Dear colleague,

The number of dopants that an implant puts into a small device is a random variable, even when the dose is set without error. I derive its distribution and its consequences in six problems, and apply them to your phosphorus implant in the seventh.

My premises are these. Each ion carries one dopant atom and arrives along the normal of a mask. An aperture of area $A$ transmits every ion that lands in it, and the rest of the mask stops every ion. The material under the aperture, which I call the site, holds no dopant before the implant. The dose $D$ is the expected number of ions per unit area of the mask plane. The ions arrive independently: where one lands has no influence on where any other lands.

Let $N$ be the number of ions that pass the aperture and $P_n$ the probability that $N=n$. Angle brackets denote the average over repetitions of the implant, and $\sigma_N^2=\langle N^2\rangle-\langle N\rangle^2$ is the variance. I shall work with the generating function
\begin{equation}
G(z)=\langle z^N\rangle=\sum_{n\ge 0}P_n z^n ,\qquad 0\le z\le 1 .
\end{equation}
Its first two derivatives at $z=1$ are $\langle N\rangle$ and $\langle N(N-1)\rangle$, so that
\begin{equation}\label{eq:moments}
P_0=G(0),\qquad \langle N\rangle=G'(1),\qquad \sigma_N^2=G''(1)+G'(1)-G'(1)^2 .
\end{equation}
The average of a product of independent factors is the product of their averages. The generating function of a sum of independent counts is therefore the product of their generating functions.

\paragraph{Problem 1. A perfect dose controller.}
Your controller stops the beam after a fixed number $M$ of ions. Each lands with uniform probability on a field of area $S$ that contains the aperture. Find the distribution, mean and variance of $N$. Does fixing $M$ fix $N$?

\paragraph{Solution.}
The dose is $D=M/S$, and a given ion passes the aperture with probability $p=A/S$. By independence, the probability that a specified set of $n$ ions passes and the others miss is $p^n(1-p)^{M-n}$. There are $\binom{M}{n}$ such sets, which gives the binomial distribution
\begin{equation}\label{eq:binomial}
P_n=\binom{M}{n}p^n(1-p)^{M-n},\qquad G(z)=(1-p+pz)^M .
\end{equation}
The derivatives are $G'(1)=Mp$ and $G''(1)=M(M-1)p^2$. Writing $\mu$ for the mean, we obtain from Eq.~\eqref{eq:moments}
\begin{equation}
\mu=Mp=DA,\qquad \sigma_N^2=M(M-1)p^2+Mp-M^2p^2=\mu(1-p).
\end{equation}
The variance vanishes for $A=S$, when the aperture collects all $M$ ions. For a smaller aperture it lies below $\mu$ by the fraction $A/S$. Your controller fixes the total, but it leaves open how that total is shared between the aperture and the rest of the field.

\paragraph{Problem 2. A small aperture in a large field.}
Let $M$ and $S$ grow without bound at fixed $D$ and $A$. Find the limiting distribution, its relative standard deviation and the probability that the site is empty.

\paragraph{Solution.}
The mean $\mu=DA$ stays fixed. Put $p=\mu/M$ in Eq.~\eqref{eq:binomial} and regroup the factors:
\begin{equation}
P_n=\frac{\mu^n}{n!}\,
\frac{M(M-1)\cdots(M-n+1)}{M^n}
\left(1-\frac{\mu}{M}\right)^{-n}
\left(1-\frac{\mu}{M}\right)^{M}.
\end{equation}
At fixed $n$ the second and third factors tend to 1 and the last tends to $e^{-\mu}$. The limit is the Poisson distribution,
\begin{equation}\label{eq:poisson}
P_n=\frac{\mu^n}{n!}\,e^{-\mu},\qquad G(z)=e^{\mu(z-1)} ,
\end{equation}
where $G$ follows by summing the exponential series, and $G(1)=1$ confirms the normalisation. Now $G'(1)=\mu$ and $G''(1)=\mu^2$, so Eq.~\eqref{eq:moments} gives $\sigma_N^2=\mu$. The relative standard deviation and the empty-site probability are
\begin{equation}\label{eq:result}
\frac{\sigma_N}{\langle N\rangle}=\frac{1}{\sqrt{DA}},\qquad P_0=e^{-DA}.
\end{equation}
Both depend on dose and area through their product, and the shape of the aperture does not enter. If you halve every lateral dimension at fixed dose, you double the relative standard deviation and replace $P_0$ by its fourth root. To keep the relative standard deviation at or below a tolerance $r$, you need
\begin{equation}\label{eq:tolerance}
DA\ge \frac{1}{r^2}.
\end{equation}

\paragraph{Problem 3. A scanned beam, and ions that are lost.}
Now let the beam follow a prescribed scan, so that ion $i$ lands with its own normalised probability density $w_i(\mathbf r)$, still independently of the others. (a) Can the choice of scan narrow the distribution of $N$? Bound the departure from Eq.~\eqref{eq:poisson}. (b) Suppose that each transmitted ion comes to rest in the device and becomes electrically active with probability $\eta$, independently of all other ions. Find the distribution of the number of active dopants.

\paragraph{Solution.}
(a) The local dose is $D(\mathbf r)=\sum_i w_i(\mathbf r)$, and ion $i$ passes with probability $p_i=\int_A w_i\,d^2r$. It contributes a count of 0 or 1, with mean $p_i$, variance $p_i(1-p_i)$ and generating function $1-p_i(1-z)$. Means and variances of independent counts add, so
\begin{equation}\label{eq:scan}
\mu=\sum_i p_i=\int_A D(\mathbf r)\,d^2r,\qquad
\sigma_N^2=\mu-\sum_i p_i^2,\qquad
G(z)=\prod_i\bigl[1-p_i(1-z)\bigr].
\end{equation}
Thus $\mu=DA$ still holds, with $D$ read as the average of the local dose over the aperture. Let $q<1$ be an upper bound on all the $p_i$. Then $\sum_i p_i^2\le q\mu$, and
\begin{equation}\label{eq:varbound}
\mu(1-q)\le\sigma_N^2\le\mu .
\end{equation}
To bound the whole generating function, expand the logarithm for $0\le x\le q$ and compare it with a geometric series:
\begin{equation}
0\le-\ln(1-x)-x=\frac{x^2}{2}+\frac{x^3}{3}+\cdots\le\frac{x^2}{2(1-x)}\le\frac{qx}{2(1-q)} .
\end{equation}
Set $x=p_i(1-z)$ and sum over the ions. Since these values of $x$ add up to $\mu(1-z)\le\mu$,
\begin{equation}\label{eq:gbound}
e^{-\Delta}\,e^{\mu(z-1)}\le G(z)\le e^{\mu(z-1)},\qquad \Delta=\frac{\mu q}{2(1-q)} .
\end{equation}
At $z=0$, with $e^{-\Delta}\ge1-\Delta$, this says that $P_0$ falls short of $e^{-\mu}$ by a fraction of at most $\Delta$. As $q\to0$ at fixed $\mu$, the continuity theorem for generating functions returns the whole Poisson distribution, whatever the scan.

For a round Gaussian spot with standard deviation $b$ along each axis, the density $w_i$ has the peak value $1/(2\pi b^2)$. Wherever the spot points, we may therefore take
\begin{equation}\label{eq:spot}
q=\frac{A}{2\pi b^2},
\end{equation}
provided this is less than 1. No scan pattern or number of passes with that spot can lower the variance below $\mu$ by more than the fraction $q$.

(b) Ion $i$ now yields an active dopant with probability $\eta p_i$. The argument of (a) applies with every $p_i$ replaced by $\eta p_i$. In the same limit the active number is Poisson distributed with mean $\eta DA$, its relative standard deviation is $1/\sqrt{\eta DA}$, and the probability of no active dopant is $e^{-\eta DA}$. For $\eta<1$ both exceed the values in Eq.~\eqref{eq:result}.

\paragraph{Problem 4. An imperfect dose controller.}
From here on take the limit $q\to0$. Let the dose at the aperture vary from run to run as $D(1+\delta)$, where $\delta\ge-1$ is a random error with mean zero and variance $\epsilon^2$. For each value of $\delta$ the ions arrive independently. Show that Eq.~\eqref{eq:result} gives lower limits on the relative standard deviation and on the empty-site probability.

\paragraph{Solution.}
At given $\delta$ the count is Poisson distributed with mean $\mu(1+\delta)$, where $\mu=DA$. Averaging first over the arrivals and then over $\delta$ gives
\begin{equation}
\langle N\rangle=\mu,\qquad
\langle N(N-1)\rangle=\mu^2\langle(1+\delta)^2\rangle=\mu^2(1+\epsilon^2).
\end{equation}
Hence $\sigma_N^2=\mu+\mu^2\epsilon^2$, or
\begin{equation}\label{eq:mixed}
\frac{\sigma_N}{\langle N\rangle}=\sqrt{\frac{1}{DA}+\epsilon^2}
=\frac{\sqrt{1+\mu\epsilon^2}}{\sqrt{DA}} .
\end{equation}
For the empty site, the inequality $e^{-x}\ge1-x$ gives
\begin{equation}
P_0=e^{-\mu}\langle e^{-\mu\delta}\rangle\ge e^{-\mu}\bigl(1-\mu\langle\delta\rangle\bigr)=e^{-\mu}.
\end{equation}
Equation~\eqref{eq:result} is thus a floor, the Poisson limit, which you reach by removing the dose error and cannot pass by improving the controller further. The two contributions to the variance are equal at $\mu=1/\epsilon^2$. Below that mean, the randomness of the arrivals contributes more than the dose error does.

\paragraph{Problem 5. An array of sites.}
Expose $K$ non-overlapping apertures of equal area to the same fixed dose, with $\epsilon=0$. (a) Find the distribution of the number $E$ of empty sites. (b) What mean $\mu$ is needed for all sites to be occupied with probability at least $Y$? (c) If your measurement tells empty sites from occupied ones without error, how precisely does it determine the dose?

\paragraph{Solution.}
(a) Return to the field of Problem 1, and give aperture $k$ its own count $N_k$ and variable $z_k$. Each ion enters one of the apertures or misses them all, so the joint generating function is
\begin{equation}
\Bigl\langle\prod_{k=1}^K z_k^{N_k}\Bigr\rangle
=\Bigl[1+\frac{\mu}{M}\sum_{k=1}^K(z_k-1)\Bigr]^M
\;\longrightarrow\;\prod_{k=1}^K e^{\mu(z_k-1)}
\end{equation}
as $M\to\infty$. It factorises, so the counts are independent in this limit. Each site is then empty with probability $P_0=e^{-\mu}$ regardless of the others, and $E$ is binomial, with
\begin{equation}\label{eq:empty}
\langle E\rangle=KP_0,\qquad \sigma_E^2=KP_0(1-P_0).
\end{equation}

(b) All sites are occupied with probability $(1-e^{-\mu})^K$, which increases with $\mu$. Requiring this to be at least $Y$, with $0<Y<1$, gives
\begin{equation}\label{eq:yield}
\mu\ge-\ln\bigl(1-Y^{1/K}\bigr).
\end{equation}

(c) For $E>0$, the empty fraction $f=E/K$ gives the estimate $\hat\mu=-\ln f$, and with $A$ known the dose estimate is $\hat D=\hat\mu/A$. To first order in $f-P_0$, the error of $\hat\mu$ is $-(f-P_0)/P_0$. By Eq.~\eqref{eq:empty} its variance is $(1-P_0)/(KP_0)=(e^\mu-1)/K$. To this order,
\begin{equation}\label{eq:estimate}
\frac{\sigma_{\hat D}}{D}=\frac{1}{\mu}\sqrt{\frac{e^\mu-1}{K}} .
\end{equation}
If you could count every dopant instead, the total would be Poisson distributed with mean $K\mu$ and relative standard deviation $1/\sqrt{K\mu}$. Equation~\eqref{eq:estimate} exceeds this by the factor $\sqrt{(e^\mu-1)/\mu}$, because an occupied site does not tell you how many dopants it holds. If your measurement responds to active dopants, the same analysis determines $\eta D$ in place of $D$.

\paragraph{Problem 6. One dopant per site.}
Which dose maximises the probability that a site holds a single dopant? What fraction of the occupied sites hold a single dopant?

\paragraph{Solution.}
From Eq.~\eqref{eq:poisson},
\begin{equation}
P_1=\mu e^{-\mu},\qquad \frac{dP_1}{d\mu}=(1-\mu)e^{-\mu}.
\end{equation}
The derivative is positive for $\mu<1$ and negative for $\mu>1$. The maximum is therefore
\begin{equation}\label{eq:single}
P_1^{\max}=\frac1e\qquad\text{at}\qquad D=\frac1A .
\end{equation}
At that dose a site is empty with probability $1/e$ and holds two or more dopants with probability $1-2/e$. A fluctuating dose cannot raise the maximum, since an average of values that do not exceed $1/e$ does not exceed $1/e$. For the array of Problem 5, the probability that every site holds a single dopant is at most $e^{-K}$.

Among the occupied sites, the singly occupied fraction is
\begin{equation}\label{eq:purity}
\frac{P_1}{1-P_0}=\frac{\mu}{e^\mu-1}.
\end{equation}
Its reciprocal, $1+\mu/2+\mu^2/6+\cdots$, increases with $\mu$. Lowering the dose thus drives this fraction towards 1, while it drives the fraction of sites that are occupied towards 0.

\paragraph{Problem 7. Your phosphorus implant.}
Phosphorus ions are implanted at $D=10^{11}\ \mathrm{cm^{-2}}$ through an aperture that I take to be circular, of diameter $d=20$ nm. (a) Find the dopant statistics for one site and for an array of $K=1000$ sites. (b) Evaluate the effects of spot size, dose error and incomplete activation, with the assumed model parameters $b=1$ mm, $\epsilon=2\,\%$ and $\eta=0.8$. (c) With $\epsilon=0$ and $\eta=1$, find the doses that give the most singly occupied sites, a fully occupied array with probability $Y=0.99$, and a relative standard deviation of $r=10\,\%$.

\paragraph{Solution.}
(a) The area is $A=\pi d^2/4=314\ \mathrm{nm^2}$, or $3.14 \times 10^{-12}\ \mathrm{cm^2}$. The mean number of phosphorus atoms per site is $\mu=DA=0.314$, and Eq.~\eqref{eq:result} gives
\begin{equation}
\frac{\sigma_N}{\langle N\rangle}=1.78,\qquad P_0=0.730.
\end{equation}
The standard deviation, $\sigma_N=0.560$, exceeds the mean, and more than half of the sites are expected to be empty. Equation~\eqref{eq:poisson} distributes the sites as follows.
\begin{center}
\begin{tabular}{ccc}
Phosphorus atoms & Probability & Expected sites in the array\\
\hline
0 & $0.730$ & $730.4$\\
1 & $0.229$ & $229.5$\\
2 & $0.0360$ & $36.0$\\
3 or more & $0.00409$ & $4.1$
\end{tabular}
\end{center}
By Eq.~\eqref{eq:purity}, a fraction $0.851$ of the occupied sites hold a single atom. By Eq.~\eqref{eq:empty}, the number of empty sites varies from array to array with a standard deviation of $14.0$. Counting the empty sites of one array determines the dose with a relative standard deviation of $6.12\,\%$, from Eq.~\eqref{eq:estimate}, against $5.64\,\%$ if every atom were counted.

(b) For the assumed spot, Eq.~\eqref{eq:spot} gives $q=5.00 \times 10^{-11}$. By Eq.~\eqref{eq:varbound}, this bounds the fractional amount by which any scan can reduce the variance. By Eq.~\eqref{eq:gbound}, the fractional change in $P_0$ is at most $\Delta=7.85 \times 10^{-12}$. Both bounds lie below one part in a million, so the Poisson limit describes this model beam to that precision in both quantities.

The assumed dose error raises the relative standard deviation by the fraction $\sqrt{1+\mu\epsilon^2}-1=6.28 \times 10^{-5}$ of its value, according to Eq.~\eqref{eq:mixed}. Removing the dose error altogether would gain you no more than that. It would match the contribution of the arrivals at a mean of $2500$ atoms per site.

With the assumed activation probability, the model has a mean of $\eta\mu=0.251$ active dopants per site. Their relative standard deviation is $1.99$, and a site lacks an active dopant with probability $0.778$.

(c) Equation~\eqref{eq:single} puts the best single occupancy at $D=3.18 \times 10^{11}\ \mathrm{cm^{-2}}$, where $P_1=0.368$, compared with $0.229$ at your present dose. For a fully occupied array, Eq.~\eqref{eq:yield} requires $\mu\ge11.5$, or $D\ge3.66 \times 10^{12}\ \mathrm{cm^{-2}}$. For the stated tolerance, Eq.~\eqref{eq:tolerance} requires $\mu\ge100$. You can reach this with $D=3.18 \times 10^{13}\ \mathrm{cm^{-2}}$ through the present aperture, or at the present dose with a diameter of $357$ nm.

The last two requirements each put the mean above one atom per site, so neither can be met at the dose that maximises single occupancy. At your present dose and aperture, independently arriving ions leave on average $73.0\,\%$ of the sites empty, put a single phosphorus atom into $22.9\,\%$, and put two or more into $4.01\,\%$.

The plot below shows how these three probabilities vary with dose for your aperture of $d=20$ nm, with $\epsilon=0$ and $\eta=1$, together with the fraction $P_1/(1-P_0)$ of occupied sites that hold a single atom. Raising your dose to $D=1/A$ would bring $P_1$ to its maximum of $0.368$, but would lower that fraction from $0.851$ to $0.582$. At still higher doses the empty sites continue to disappear, but $P_1$ falls as well, and sites with two or more atoms take over.

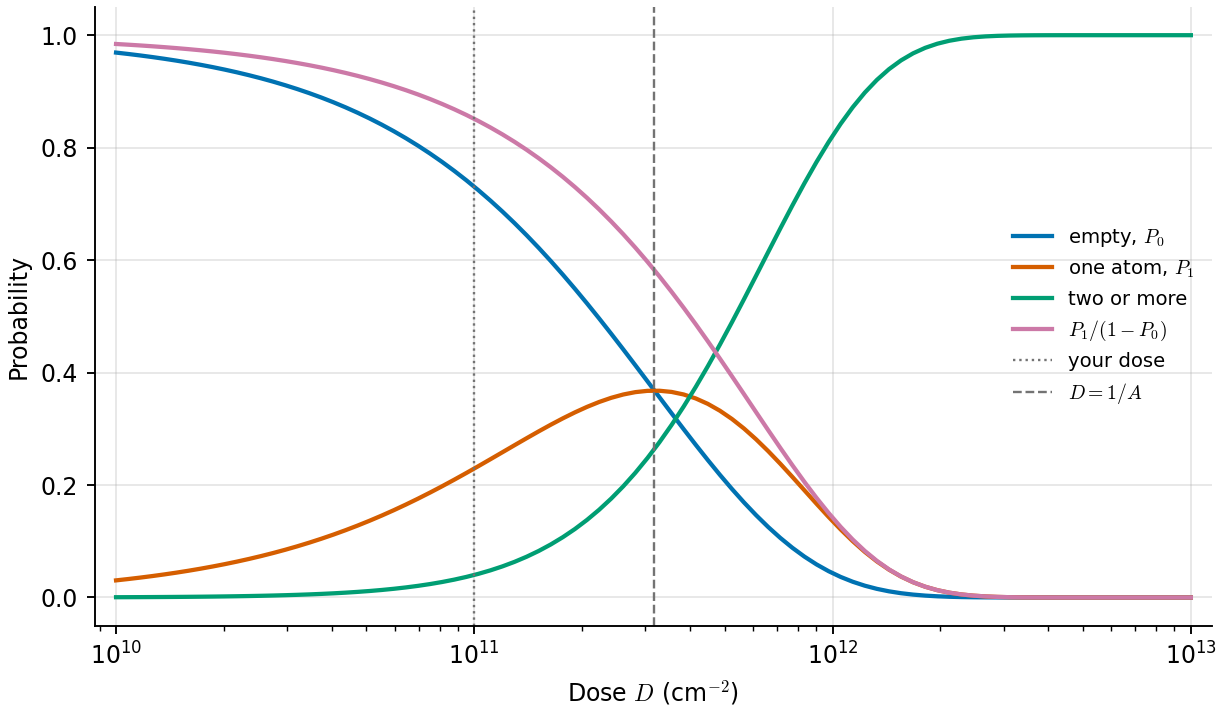

Yours,

Your colleague in theory